Dear colleague,

An arsenic dimer ion accelerated through a sheath voltage $V$ arrives with the kinetic energy $eV$, but each of its two atoms enters the wafer with $eV/2$. Below I derive this partition for any molecular ion, then the energy spectrum and the dose that follow for a mixture of ions.

**Notation and premises**

I write $\mathrm{As}_2^+$ for two bound arsenic atoms that together carry one elementary charge $e>0$. The doubly charged single atom is $\mathrm{As}^{2+}$, a different ion. An ion consists of atoms with masses $m_i$, and its mass is taken as $M=\sum_i m_i$, so that the mass of the missing electron is left out. The premises are these.

1. Each ion starts at rest at a point whose potential lies $V$ above that of the wafer. This $V$ includes any drop ahead of the sheath edge.
2. The potential $\phi(z)$ depends on the depth coordinate $z$ alone, which points toward the wafer, and it is constant in time during the transit.
3. The ion meets no other particle on its way, stays whole and keeps its charge until it reaches the surface.
4. The field $\mathcal E=-d\phi/dz$ is uniform across the size of one ion, and the motion is Newtonian.
5. At the surface the ion captures an electron and its bonds break. Neither event changes the total momentum of the atoms. The energies below are those just after break-up, before the atoms collide with the target.

**Step 1: the energy of the whole ion**

Let $U$ be the velocity of the centre of mass. The internal forces cancel in pairs when the equations of motion of the atoms are added, and the charges add up to $e$. Hence

$$M\frac{dU}{dt}=e\,\mathcal E .$$

Multiply by $U=dz/dt$:

$$\frac{d}{dt}\left(\tfrac12 MU^2\right)=e\,\mathcal E\,\frac{dz}{dt}=-e\,\frac{d\phi}{dt},$$

where $d\phi/dt$ is the rate of change along the path; it equals $(d\phi/dz)(dz/dt)$ because the potential is static. Integration from rest to the surface gives

$$\tfrac12 MU^2=eV,\qquad U=\sqrt{\frac{2}{M}\,eV} .$$

The shape of $\phi(z)$ has dropped out, and so has the sheath thickness.

**Step 2: the share of each atom**

Write the velocity of atom $i$ after break-up as $\mathbf v_i=\mathbf U+\mathbf w_i$, where $\mathbf U$ has magnitude $U$ and points into the wafer. By the definition of the centre of mass,

$$\sum_i m_i\mathbf w_i=0 .$$

The kinetic energy of atom $i$ is therefore

$$K_i=\tfrac12 m_iU^2+m_i\,\mathbf U\cdot\mathbf w_i+\tfrac12 m_iw_i^2 .$$

Suppose first that the atoms move together, without rotation or vibration, and that the break-up releases no kinetic energy. Then every $\mathbf w_i$ vanishes, and inserting $\tfrac12U^2=eV/M$ gives the result:

$$\boxed{K_i=eV\,\frac{m_i}{M}}$$

The shares add up to $eV$, because the masses add up to $M$. For $\mathrm{As}_2^+$ both shares are $eV/2$. Assigning $eV$ to each atom would create a total of twice the work done by the field.

If the ion carries the charge $ze$ instead, the work in Step 1 is $zeV$, and the share becomes $zeV\,m_i/M$. The atom $\mathrm{As}^{2+}$ would thus arrive with twice the energy $eV$, which is four times the energy of an atom from $\mathrm{As}_2^+$.

**Why the location of the charge does not matter**

You might ask what happens if the charge sits on one atom of the dimer. Let atom $i$ carry the charge $q_i$, with $\sum_i q_i=e$, and let $F_i$ be the force on it from the rest of the ion. Atoms that move together share the acceleration $e\mathcal E/M$, so

$$m_i\frac{e\mathcal E}{M}=q_i\mathcal E+F_i
\quad\Longrightarrow\quad
F_i=\left(\frac{m_i}{M}-\frac{q_i}{e}\right)e\mathcal E .$$

For constant $q_i$, the work of this force over the whole path is $(m_i/M-q_i/e)\,eV$. The field itself does the work $q_iV$ on the atom. Their sum is $eV\,m_i/M$, as before. In a dimer with all its charge on one atom, the bond takes $eV/2$ from the charged atom and gives it to the neutral one. Mass sets the partition; charge sets the total.

**Step 3: what a release of energy at break-up does**

Now let an ion of two atoms, $m_1$ and $m_2$, break up with a kinetic energy $Q$ in its centre-of-mass frame. The condition $m_1w_1=m_2w_2$ together with

$$\tfrac12m_1w_1^2+\tfrac12m_2w_2^2=Q$$

gives

$$\tfrac12m_1w_1^2\left(1+\frac{m_1}{m_2}\right)=Q
\quad\Longrightarrow\quad
\tfrac12m_1w_1^2=\frac{m_2}{M}\,Q .$$

Let $\theta$ be the angle between $\mathbf w_1$ and $\mathbf U$. The cross term in $K_1$ is

$$m_1Uw_1\cos\theta
=m_1\sqrt{\frac{2}{M}\,eV}\,\sqrt{\frac{2m_2Q}{m_1M}}\cos\theta
=\frac{2\sqrt{m_1m_2\,eV\,Q}}{M}\cos\theta ,$$

and so

$$K_1=\frac{m_1\,eV+m_2\,Q+2\sqrt{m_1m_2\,eV\,Q}\,\cos\theta}{M}.$$

For the second atom, exchange the two masses and reverse the sign of the cosine. The two energies then add up to $eV+Q$.

If the directions of release are isotropic, $\cos\theta$ is uniformly distributed between $-1$ and $1$. Its mean is zero and its mean square is $1/3$. The mean energy and the standard deviation are then

$$\langle K_1\rangle=\frac{m_1eV+m_2Q}{M},\qquad
\Delta K_1=\frac{2}{M}\sqrt{\frac{m_1m_2\,eV\,Q}{3}} .$$

For equal masses the energies fill the interval

$$\frac{eV+Q}{2}-\sqrt{eVQ}\;\le\;K\;\le\;\frac{eV+Q}{2}+\sqrt{eVQ}.$$

Both atoms still move toward the wafer for every $\theta$ if $w<U$, which for equal masses means $Q<eV$. The release enters the width through $\sqrt{eVQ}$, because a small velocity added to a large one changes the energy through the cross term. A sharp line at $eV/2$ therefore requires $Q=0$; otherwise the line becomes a band.

**Step 4: a mixture of ions**

Return to $\mathbf w_i=0$, and let several species $j$ of singly charged ions cross the same voltage. Species $j$ has mass $M_j$, contains $n_j$ atoms of the dopant, each of mass $m$, and makes up the fraction $f_j$ of the arriving ions, with $\sum_jf_j=1$. Its dopant atoms have the energy

$$E_j=eV\,\frac{m}{M_j}.$$

Since $V$ and $m$ are common to all species, two species give the same energy if and only if their masses are equal. A finite number of ion masses thus produces an equal number of discrete dopant energies at one voltage.

The weights of these lines are counted in atoms. On average one ion delivers

$$\bar n=\sum_jf_jn_j$$

dopant atoms, so the fraction of dopant atoms with energy $E_j$ is

$$g_j=\frac{f_jn_j}{\bar n}.$$

For ions made of the dopant alone, $M_j=n_jm$ and $E_j=eV/n_j$. The mean energy per atom is then

$$\bar E=\sum_jg_jE_j=\frac{1}{\bar n}\sum_jf_jn_j\frac{eV}{n_j}=\frac{eV}{\bar n}.$$

For dose control, let $\sigma$ be the charge per area brought by these ions, with the contribution of emitted secondary electrons already subtracted. The number of ions per area is $\sigma/e$, and the delivered dopant dose is

$$D=\bar n\,\frac{\sigma}{e}.$$

This counts the atoms that arrive; atoms that are reflected or sputtered away later are not subtracted. If you stop at the charge $eD$ on the assumption of one atom per charge, you deliver $\bar n$ times the intended dose. Multiplying the last two results gives

$$D\,\bar E=\sigma V .$$

At fixed charge and voltage, a change in the mixture of pure-dopant ions that alters $\bar n$ distributes the same energy per area over a different number of atoms.

**Illustration: arsenic from $\mathrm{As}_2^+$**

Take $V=$ 3000 V and an arsenic mass of 74.92 amu. The dimer arrives with 3000 eV at a speed of 62.2 km/s. Each atom keeps this speed and has the energy

$$K=eV\,\frac{m}{2m}=\frac{eV}{2},$$

which is **1500 eV**. To give each atom of the dimer the energy that a single $\mathrm{As}^+$ gains at the stated voltage, you would need a sheath voltage of 6000 V.

Consider next a model plasma with assumed ion fractions of 0.5 for $\mathrm{As}^+$, 0.4 for $\mathrm{As}_2^+$ and 0.1 for $\mathrm{As}_4^+$. With no release of energy at break-up, Step 4 gives three lines:

| Ion | Energy per As atom (eV) | Fraction of ions | Fraction of As atoms |
|---|---|---|---|
| $\mathrm{As}^+$ | 3000 | 0.5 | 0.294 |
| $\mathrm{As}_2^+$ | 1500 | 0.4 | 0.471 |
| $\mathrm{As}_4^+$ | 750.0 | 0.1 | 0.235 |

In this model one ion delivers $\bar n=$ 1.70 arsenic atoms on average, and the mean energy per atom is 1765 eV. A delivered dose of 10¹⁵ cm$^{-2}$ requires an ion charge of 9.42 × 10⁻⁵ C/cm$^2$. One atom per charge would have called for 1.60 × 10⁻⁴ C/cm$^2$.

Finally, let the dimer alone release an assumed $Q=$ 1 eV at break-up. Its line at $eV/2$ becomes a band from 1446 eV to 1555 eV, with a standard deviation of 31.6 eV for isotropic release. The band lies between the lines of $\mathrm{As}_4^+$ and $\mathrm{As}^+$, so the three groups of arsenic atoms remain separate in energy.

How strongly does the dimer's band widen as the release $Q$ grows? The plot shows the highest and lowest energies of an atom from $\mathrm{As}_2^+$ against $Q$, on a logarithmic axis, with the voltage fixed at 3000 V. The limits lie close to $eV/2$ at the left and move apart toward the right, where each hundredfold increase in $Q$ makes the band ten times as wide.

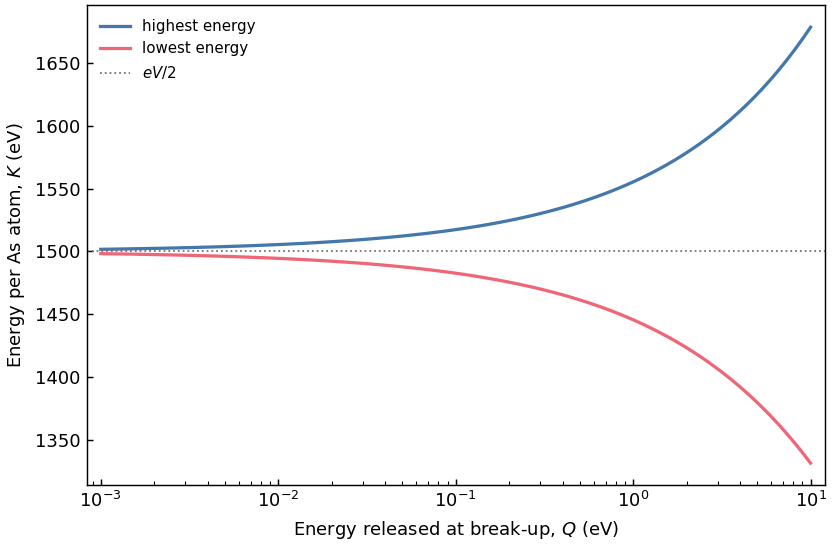

